Mix-and-match overlay of a scanner fleet

1. The quantity to be found

Two successive metal layers of a wafer are each printed on one of N EUV scanners, with N ≥ 2. Fix one point on the wafer and one direction, say x. The placement error of a layer at that point is its printed position minus its design position, measured in a frame common to all scanners. The overlay is the placement error of the upper layer minus that of the lower layer, so it is positive when the upper layer is shifted toward +x.

The fingerprint fᵢ of scanner i is the repeatable placement error that it leaves at this point after its own fixed corrections have been applied. Three premises define the model.

P1. Each fingerprint is static. It is the same on every wafer and does not depend on which scanner prints the other layer.

P2. A scanner has the same fingerprint for the lower layer and for the upper layer.

P3. Each layer goes to each scanner with probability 1/N, and the two assignments are independent.

Let X be the fingerprint of the scanner that prints the lower layer, and Y that of the scanner that prints the upper layer. The static matching overlay is d = Y − X. The symbol E[…] denotes an average over the assignments, and the quantity sought is the mean square M = E[d²]. Its square root is the rms matching overlay.

With sums running over the scanners from 1 to N, the fleet mean m and the sample variance S² are

m = (1/N) Σᵢ fᵢ,   S² = Σᵢ (fᵢ − m)²/(N − 1).   (1)

The fᵢ are fixed numbers that describe the whole fleet, and the name sample variance specifies the divisor N − 1. No statistical distribution is assumed for them: the randomness lies in the routing.

The result to be derived is

M = 2S²(N − 1)/N.   (2)

If P3 is replaced by dedication, meaning that both layers of a wafer go to the same scanner, then M = 0.

2. First derivation: counting scanner pairs

Step 1: list the routes. Draw up a table with N rows and N columns. Row i stands for the scanner of the lower layer and column j for the scanner of the upper layer. The cell (i, j) holds the overlay fⱼ − fᵢ. By P3 each of the N² cells has probability 1/N², so

M = T/N²,   where T = Σᵢ Σⱼ (fⱼ − fᵢ)².   (3)

The cells (i, j) and (j, i) hold opposite values and have equal probability. The mean overlay is therefore zero, and M is also the variance of d.

Step 2: add up the table. Introduce the two sums

A = Σᵢ fᵢ,   Q = Σᵢ fᵢ².

The square in each cell expands to fⱼ² + fᵢ² − 2fᵢfⱼ. The first term sums to Q along a row, and there are N rows, so it contributes NQ. The second term contributes NQ in the same way, column by column. The products fᵢfⱼ sum to A². Hence

T = 2(NQ − A²).   (4)

Step 3: express the same sums through S². Expanding the squares in (1) and inserting m = A/N gives

(N − 1)S² = Σᵢ (fᵢ² − 2fᵢm + m²) = Q − Nm² = Q − A²/N.

Multiplication by 2N turns the right side into that of (4), so

T = 2N(N − 1)S².   (5)

This identity holds for any list of N real numbers, since no probability entered steps 2 and 3.

Step 4: divide by the number of cells. Inserting (5) in (3) gives

M = 2N(N − 1)S²/N² = 2S²(N − 1)/N,

which is (2).

Step 5: separate the diagonal. The N diagonal cells hold fᵢ − fᵢ = 0. Dedication puts all the probability on these cells, so it gives M = 0, however the wafers are shared among the scanners.

The whole of T therefore comes from the N(N − 1) cells off the diagonal. By (5) their mean square is

T/[N(N − 1)] = 2S².   (6)

This explains both factors in (2). A wafer that changes scanner between the layers has a mean-square overlay of 2S². Under P3 a wafer changes scanner with probability (N − 1)/N. The remaining fraction 1/N stays on one scanner by chance and contributes zero.

3. Second derivation: a generating function

This route obtains the moments of the overlay by differentiating one function. It uses none of the equations (3) to (6).

Step 1: encode the distributions. For a real variable t with the unit of inverse length, define

g(t) = E[exp(tX)] = (1/N) Σᵢ exp(tfᵢ),   G(t) = E[exp(td)].   (7)

Both are finite sums of exponentials with positive weights. They are therefore positive and can be differentiated term by term. Each derivative of G brings down one factor d, so that

G(0) = 1,   G′(0) = E[d],   G″(0) = M.

Step 2: use independence. The exponential of the overlay is the product exp(tY) exp(−tX). The average of a product of independent quantities is the product of their averages. By P2 and P3, Y has the same distribution as X, so

G(t) = g(t) g(−t).   (8)

The right side is unchanged when t changes sign. All odd derivatives of G thus vanish at t = 0, and with them the mean overlay and every other odd moment.

Step 3: take logarithms. Write K(t) = ln g(t), the cumulant generating function of one layer. Equation (8) becomes

ln G(t) = K(t) + K(−t).

The second derivative of the left side is G″/G − (G′/G)², which equals M at t = 0. On the right side the two minus signs from differentiating K(−t) twice cancel. Therefore

M = 2·K″(0).   (9)

Step 4: find the curvature of K. Define the weights

wᵢ(t) = exp(tfᵢ) / Σⱼ exp(tfⱼ),

which add up to 1. Differentiating K and the weights gives

K′ = Σᵢ wᵢfᵢ,   wᵢ′ = wᵢ(fᵢ − K′).

It follows that K″ = Σᵢ wᵢfᵢ(fᵢ − K′). The sum Σᵢ wᵢ(fᵢ − K′) is zero, so K′ times this sum may be subtracted without changing anything. The result is

K″(t) = Σᵢ wᵢ(fᵢ − K′)².   (10)

Step 5: set t = 0. Every weight is now 1/N, and K′(0) = m. With the definition (1),

K″(0) = (1/N) Σᵢ (fᵢ − m)² = S²(N − 1)/N.

Equation (9) then gives M = 2S²(N − 1)/N, which is again (2).

On this route the factor 2 counts the two independent layers, each of which contributes the same variance. The factor (N − 1)/N converts S² into the variance of one random draw from the fleet, whose divisor is N.

Step 6: dedicate. With both layers on one scanner, P1 and P2 give Y = X on every wafer. Then exp(td) = 1 and G(t) = 1 for all t. Every derivative of G vanishes, and so M = 0.

4. What each route assumes

Premises shared by both routes

Both routes use P1 to assign one fixed number to each scanner, and both take overlay to be the difference of two placement errors. Neither needs the fingerprints to be small or Gaussian. A displacement common to all scanners changes neither d nor S², so the result measures the mismatch within the fleet and is independent of the fleet's common error against the design grid.

The counting route

Counting needs a zero diagonal, which comes from P2, and equal weights on the cells off the diagonal. Independence served to fix those weights at 1/N², and it can be dropped. Suppose that a wafer changes scanner with probability q, and that all N(N − 1) ordered pairs of different scanners are equally likely. Equation (6) then gives

M = 2qS².   (11)

Dedication is the case q = 0, independent routing is q = (N − 1)/N, and a forced change of scanner is q = 1. All three can load the scanners equally. Equal loading is therefore insufficient to establish (2).

For N ≥ 3 the condition of equally likely pairs matters. Take three scanners with f₁ = f₂ and a different f₃, and let all changes take place between scanners 1 and 2. Then M = 0, although q and S² are both positive. For N = 2 the two cells off the diagonal hold the same square, so (11) holds however the changes are split between the two directions.

The generating-function route

This route needs independence, because (8) rests on it. Equal probabilities and equal fingerprints for the two layers can be dropped. Let the lower layer go to scanner i with probability pᵢ and receive the error aᵢ. Let the upper layer independently go to scanner j with probability rⱼ and receive the error bⱼ.

Each layer now has its own function K, and ln G is still the sum of the upper layer's function at t and the lower layer's at −t. Step 4 applies to each layer once its probabilities are included in the weights. The first derivative of ln G at zero gives E[d] = E[Y] − E[X]. The second gives Var(d) = Var(X) + Var(Y), where Var is the variance over the assignments. Adding the squared mean yields

M = Var(X) + Var(Y) + (E[Y] − E[X])².   (12)

Under P2 and P3 the means cancel and each variance is S²(N − 1)/N, which restores (2). Thus counting extends to correlated routing through (11), and the generating function extends to unequal loading and layer-dependent fingerprints through (12).

The premise behind dedication

Both proofs that dedication gives zero rely on P2. Without P2, and with equal loading, dedication leaves the mean square (1/N) Σᵢ (bᵢ − aᵢ)². Split each aᵢ and bᵢ into its fleet mean and a deviation, and expand the square. The outcome is the right side of (12) minus twice the quantity

C = (1/N) Σᵢ (aᵢ − E[X])(bᵢ − E[Y]).

This is the covariance of the two layers' fingerprints across the fleet. Compared with independent routing, dedication therefore changes the mean square by −2C: it lowers it if C > 0 and raises it if C < 0. As an example, let aᵢ = fᵢ and bᵢ = fᵢ + e, where e is a placement error of the upper layer's mask. Dedication then removes the amount (2) and leaves e².

Errors that vary from wafer to wafer

Return to P1 and P2, and let each exposure add a random error of zero mean and variance σ². Assume that the two errors are uncorrelated with each other and independent of the routing. The cross terms in the squared overlay then average to zero, and the total mean square is

M_total = M + 2σ².   (13)

Dedication removes the first term and leaves the second unchanged.

5. Two EUV scanners printing successive metal layers

For N = 2 write Δ = f₂ − f₁. The fingerprints lie at ±Δ/2 from their mean, so S² = Δ²/2. Equations (2) and (11) become

M = Δ²/2 for independent routing,   M = qΔ² in general.   (14)

Counting confirms the first form: the four cells hold 0, +Δ, −Δ and 0. The generating function gives the same distribution, since

G(t) = cosh²(tΔ/2) = 1/2 + (1/4) exp(tΔ) + (1/4) exp(−tΔ).

Half of the wafers have no static overlay at the point, and a quarter each have +Δ and −Δ. No wafer has the rms value |Δ|/√2 unless Δ = 0. Three standard deviations amount to 3|Δ|/√2, which exceeds the largest static overlay that occurs, |Δ|.

A model fingerprint

Let u be the position along the exposure slit, scaled to run from −1 to +1. Assume the fingerprint difference

Δ(u) = k₀ + k₁u + k₃u³,

with assumed coefficients k₀ = 0.4 nm, k₁ = 0.6 nm and k₃ = 1.0 nm. Assume also a random error of σ = 0.4 nm per exposure. The numbers that follow belong to this model.

All three coefficients are positive, so |Δ| is largest at the slit edge u = 1. There Δ = 2 nm and S² = 2 nm². Equations (13) and (14) give the following rms values at that point.

Dedicated, q = 0: static 0 nm, total 0.566 nm.
Independent, q = 1/2: static 1.41 nm, total 1.52 nm.
Forced change, q = 1: static 2 nm, total 2.08 nm.

Meeting a budget by routing

Assume a budget of B = 1.0 nm for the total rms overlay at each point. Independent routing exceeds it at the slit edge. The condition qΔ² + 2σ² ≤ B² gives

q ≤ (B² − 2σ²)/Δ².

At most 17% of the wafers may therefore change scanner between the two layers.

Unequal loading is covered by (12). If each layer independently goes to scanner 1 with probability p, each variance is p(1 − p)Δ² and the means cancel, so M = 2p(1 − p)Δ². This is largest at equal loading. An assumed share p = 0.8 gives a total of 1.26 nm at the slit edge, which still exceeds the budget.

Meeting the budget by matching

Equation (2) holds point by point, so it can be averaged along the slit. For uniform weighting, odd powers of u average to zero, while u², u⁴ and u⁶ average to 1/3, 1/5 and 1/7. With independent routing the slit average of M is

⟨M⟩ = (1/2)(k₀² + k₁²/3 + 2k₁k₃/5 + k₃²/7),

which corresponds to a static rms overlay of 0.576 nm.

Now let scanner 2 receive a fixed correction, applied to both layers, that consists of an offset and a term linear in u. Subtracting k₀ + (k₁ + 3k₃/5)u from its fingerprint leaves the difference

k₃(u³ − 3u/5).

This residual averages to zero along the slit, and so does its product with u. These are the two least-squares conditions, so the correction minimises ⟨M⟩ among all offsets and linear terms. The remaining average is

⟨M⟩ = (k₃²/2)(1/7 − 3/25),

and the static rms overlay falls to 0.107 nm.

The residual has interior extrema of magnitude 2k₃/(5√5) at u = ±1/√5, and it reaches the larger magnitude 2k₃/5 at the slit edges. Inserting the edge value in (13) and (14) gives a total rms overlay of 0.632 nm. After this correction the model pair of scanners meets the budget at every point of the slit with independent routing.

The total rms overlay from (13) and (14) is plotted along the slit for the model fingerprint, with σ = 0.4 nm and the budget B = 1.0 nm. Without the correction, independent routing and a forced change reach the dedicated level of 0.566 nm only where Δ(u) vanishes, and both exceed the budget at the two edges, most strongly at u = 1. With the correction, independent routing stays between that level and 0.632 nm across the whole slit.

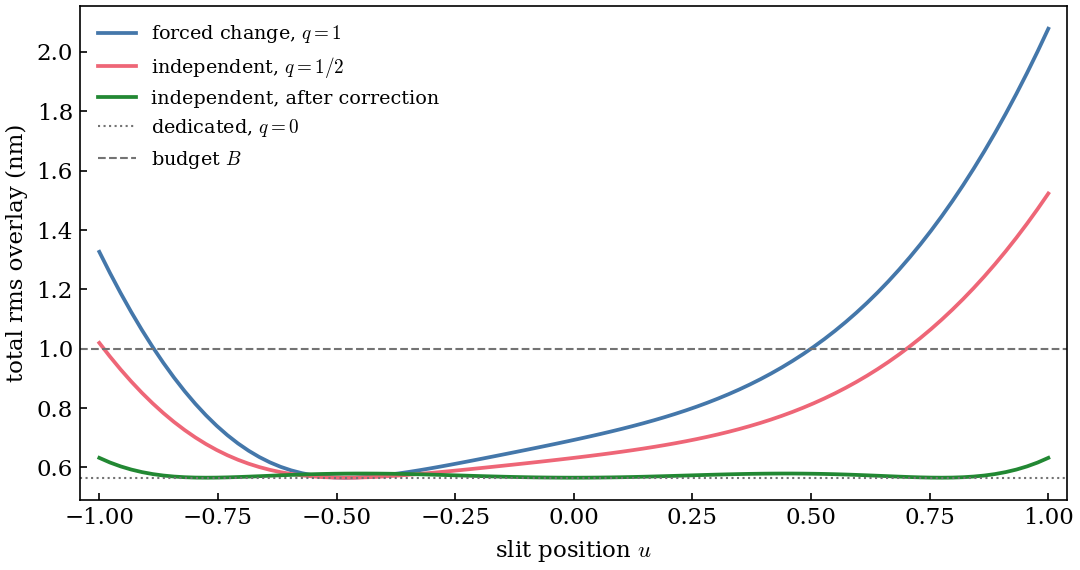

